# Solution key: void volume and tension supplied by grain growth

## Problem

A silver film lies on a rigid substrate and has a free top surface. At constant temperature its mean grain intercept grows from $d_0=$ 60 nm to $d=$ 800 nm. The film is 10000 nm thick, which is more than ten final intercepts. Each grain boundary carries an excess volume $w$ per unit area, with the assumed value $w=$ 0.02 nm at every stage of growth.

(a) Find the volume fraction that the vanishing boundaries can release, and the void volume per unit film area if the thickness stays unchanged and the solid is free of stress. (4 marks)

(b) Find the biaxial stress if no voids form and the film stays elastic. (6 marks)

(c) Find the thickness strain in case (b). (2 marks)

**Conventions and premises.** Tension and elongation are positive. The mean intercept $d$ is the mean length that grain boundaries cut from straight lines, averaged over all line directions. Boundary normals are distributed isotropically. The film is free of stress at the intercept $d_0$. Strains are kept to first order in $w/d_0$, and the excess volume of the film's two outer faces is taken as constant.

The film is treated as an elastically isotropic aggregate. Its moduli follow from the compiled room-temperature constants of silver (Blaschke): $C_{11}=$ 123.99 GPa, $C_{12}=$ 93.67 GPa and $C_{44}=$ 46.12 GPa. Since $w$ is assumed, the strains and stresses below belong to this model film.

## Attempt at part (b): WRONG

The following four lines lead to a wrong answer.

**W1.** The boundary area per unit volume is $2/d$, so growth releases the volume fraction

$$\theta=2w\left(\frac1{d_0}-\frac1d\right).$$

**W2.** The film would therefore shrink by $\theta$ along $x$ and by $\theta$ along $y$ if it were free:

$$\varepsilon^*_{xx}=\varepsilon^*_{yy}=-\theta .$$

**W3.** The substrate prevents this shrinkage, so the elastic strain in the plane is $+\theta$.

**W4.** With the biaxial modulus $E/(1-\nu)$ the stress is

$$\sigma_{\text{wrong}}=\frac{E}{1-\nu}\,\theta ,$$

which gives 79.3 MPa. **This answer is wrong.**

## The symptom

Detach the film from its substrate in thought and add up its volume. Isotropic boundaries favour no axis, so W2 implies a thickness strain of $-\theta$ as well. To first order, the free film would then change its volume by the fraction

$$-(\theta+\theta+\theta) .$$

In numbers, the attempt removes a fraction 0.00185 of the volume, while the boundaries gave up a fraction 6.17 × 10⁻⁴. The film loses three times the volume that was there to lose.

The volume balance could be saved if the thickness grew by $\theta$ while both in-plane edges shrank by $\theta$. That would single out the film normal, which contradicts the isotropic distribution of boundaries.

## The faulty line

The fault is in **W2**. The quantity $\theta$ is a volumetric strain, the sum of three linear strains, and W2 uses the whole of it as one linear strain. Lines W3 and W4 apply a correct constraint and a correct elastic law to this wrong input. Line W1 is correct and is derived below.

## Mended derivation

### Step 1: boundary area from the mean intercept (2 marks)

Let $S$ be the boundary area per unit volume. A boundary element whose normal makes the angle $\varphi$ with a test line presents the fraction $|\cos\varphi|$ of its area to that line. The number of crossings per unit length is therefore $S\langle|\cos\varphi|\rangle$. For isotropic directions, with $\varphi$ taken between $0$ and $\pi/2$,

$$\langle|\cos\varphi|\rangle=\int_0^{\pi/2}\cos\varphi\,\sin\varphi\,d\varphi=\frac12 .$$

There is one crossing per intercept, so $S/2=1/d$ and

$$S=\frac2d .$$

The area per unit volume falls from 0.0333 nm⁻¹ to 0.00250 nm⁻¹.

### Step 2: releasable volume (2 marks)

Each unit of vanished boundary area releases the volume $w$. The released fraction is

$$\theta=w\,(S_0-S)=2w\left(\frac1{d_0}-\frac1d\right),$$

which gives $\theta=$ 6.17 × 10⁻⁴.

To turn this into a void volume, let the in-plane dimensions stay fixed, let the solid be free of stress, and let the outer thickness change by the strain $\varepsilon_t$. The outer volume changes by the fraction $\varepsilon_t$, and the solid with its boundaries changes by $-\theta$. The difference is the void fraction

$$f=\theta+\varepsilon_t .$$

At unchanged thickness $\varepsilon_t=0$, so $f=\theta$. The void volume per unit film area is then $\theta$ times the film thickness, equal to a layer 6.17 nm high. This answers part (a).

### Step 3: the linear strain of a free film (2 marks)

Follow a line along $x$. It crosses $S|\cos\varphi|$ boundaries of inclination $\varphi$ per unit length. Removing one of them brings the adjoining grains together by $w$ along the boundary normal, which shortens the line by $w|\cos\varphi|$. The two factors multiply, and the average is

$$\langle\cos^2\varphi\rangle=\int_0^{\pi/2}\cos^2\varphi\,\sin\varphi\,d\varphi=\frac13 .$$

The stress-free strain along $x$ is therefore

$$\varepsilon^*_{xx}=-\frac{w\,(S_0-S)}3=-\frac{\theta}{3}.$$

The same holds along $y$ and $z$, and the three strains add up to $-\theta$, as the volume balance demands. This line replaces W2.

A stack of cubes of edge $a$ confirms the factor. Each axis crosses one boundary per length $a$, so removing all boundaries shortens each edge by the fraction $w/a$. The boundary area per unit volume is $3/a$, so the volume falls by the fraction $3w/a$. The linear strain is again one third of the volumetric strain.

### Step 4: constraint by the substrate (1 mark)

The total in-plane strain is the sum of the elastic strain $e$ and the stress-free strain. The rigid substrate holds this sum at zero:

$$e-\frac{\theta}{3}=0,\qquad e=\frac{\theta}{3}.$$

The elastic strain is positive, so the film is stretched. Its value is 2.06 × 10⁻⁴.

### Step 5: biaxial stress (1 mark)

The free top surface gives $\sigma_{zz}=0$, and isotropy in the plane gives $\sigma_{xx}=\sigma_{yy}=\sigma$. Hooke's law then reads

$$e=\frac{\sigma-\nu\sigma}{E}=\frac{1-\nu}{E}\,\sigma .$$

With Step 4 the tension is

$$\boxed{\;\sigma=\frac{E}{1-\nu}\,\frac{\theta}{3}=\frac23\,\frac{E}{1-\nu}\,w\left(\frac1{d_0}-\frac1d\right)\;}$$

### Step 6: the modulus (1 mark)

The bulk modulus of the cubic crystal is $B=(C_{11}+2C_{12})/3$. The shear modulus $G$ of the aggregate is taken as the Hill average, the arithmetic mean of the Voigt and Reuss values

$$G_V=\frac{C_{11}-C_{12}+3C_{44}}5,\qquad G_R=\frac{5}{\dfrac{4}{C_{11}-C_{12}}+\dfrac{3}{C_{44}}} .$$

These give $B=$ 104 GPa, $G_V=$ 33.7 GPa, $G_R=$ 25.4 GPa and $G=$ 29.6 GPa. From

$$E=\frac{9BG}{3B+G},\qquad \nu=\frac{3B-2G}{2(3B+G)}$$

it follows that

$$\frac{E}{1-\nu}=\frac{18BG}{3B+4G}.$$

The values are $E=$ 81.0 GPa, $\nu=$ 0.370 and $E/(1-\nu)=$ 129 GPa.

### Step 7: the answer to part (b) (1 mark)

The tension is $\sigma=$ **26.4 MPa**.

### Step 8: thickness strain, part (c) (2 marks)

The thickness shrinks through the lost boundary volume and through lateral contraction under the tension:

$$\varepsilon_{zz}=-\frac{\theta}{3}-\frac{2\nu\sigma}{E}=-\frac{\theta}{3}\,\frac{1+\nu}{1-\nu}.$$

Its value is −4.47 × 10⁻⁴.

The volume balance now closes. The stress dilates the solid elastically by $2(1-2\nu)\sigma/E$, and the boundaries remove $\theta$. Their sum is

$$-\theta+\frac{2(1-2\nu)}{1-\nu}\,\frac{\theta}{3}=-\frac{\theta}{3}\,\frac{1+\nu}{1-\nu}.$$

This equals $\varepsilon_{zz}$, as it must when the in-plane dimensions are fixed and no voids exist.

## Size of the error

| Quantity | Wrong attempt | Mended derivation |
|---|---:|---:|
| Elastic in-plane strain | 6.17 × 10⁻⁴ | 2.06 × 10⁻⁴ |
| Biaxial tension (MPa) | 79.3 | 26.4 |
| Equivalent cooling (K) | 32.6 | 10.9 |

The wrong attempt overstates the tension by 52.8 MPa, twice the correct value. The ratio $\sigma_{\text{wrong}}/\sigma$ of the two answers is 3, whatever the values of $w$, $d_0$, $d$ and the moduli.

The plot below shows both tensions against the final intercept $d$, with $d_0=$ 60 nm, $w=$ 0.02 nm and the moduli held fixed. Both curves rise steeply at first and then flatten, and the wrong one stands three times as high at every $d$.

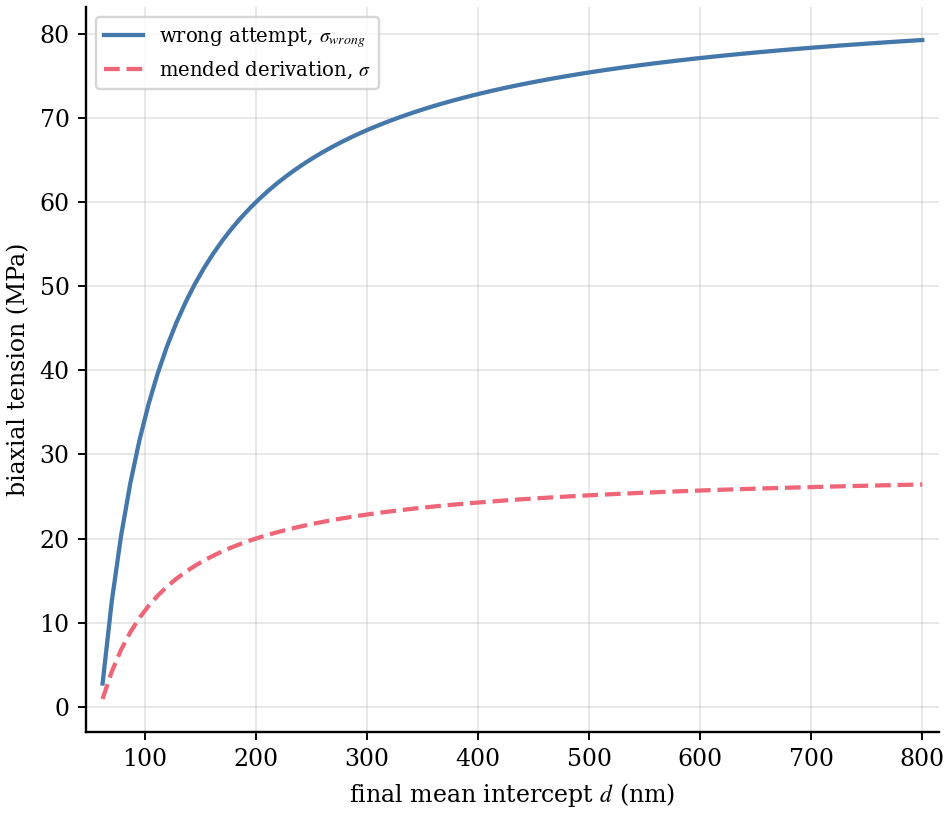

The last row of the table states the cooling that would produce the same elastic strain in a film of fixed grain size on a rigid substrate without thermal expansion. It is $e/\alpha$, with the linear expansion coefficient of silver held at its compiled value at 293 K, $\alpha=$ 18.9 ppm/K (Kaye and Laby Online, NPL).

The slip also distorts the reverse calculation. Solving the correct result for the excess volume gives

$$w=\frac{3\sigma\,(1-\nu)}{2E\left(1/d_0-1/d\right)} .$$

The wrong formula lacks the factor of three and returns one third of this $w$ from the same stress.

**Marks for the wrong attempt.** In part (b) it loses the 2 marks of Step 3 and the mark of Step 7. The constraint, Hooke's law and a correctly computed modulus keep their three marks.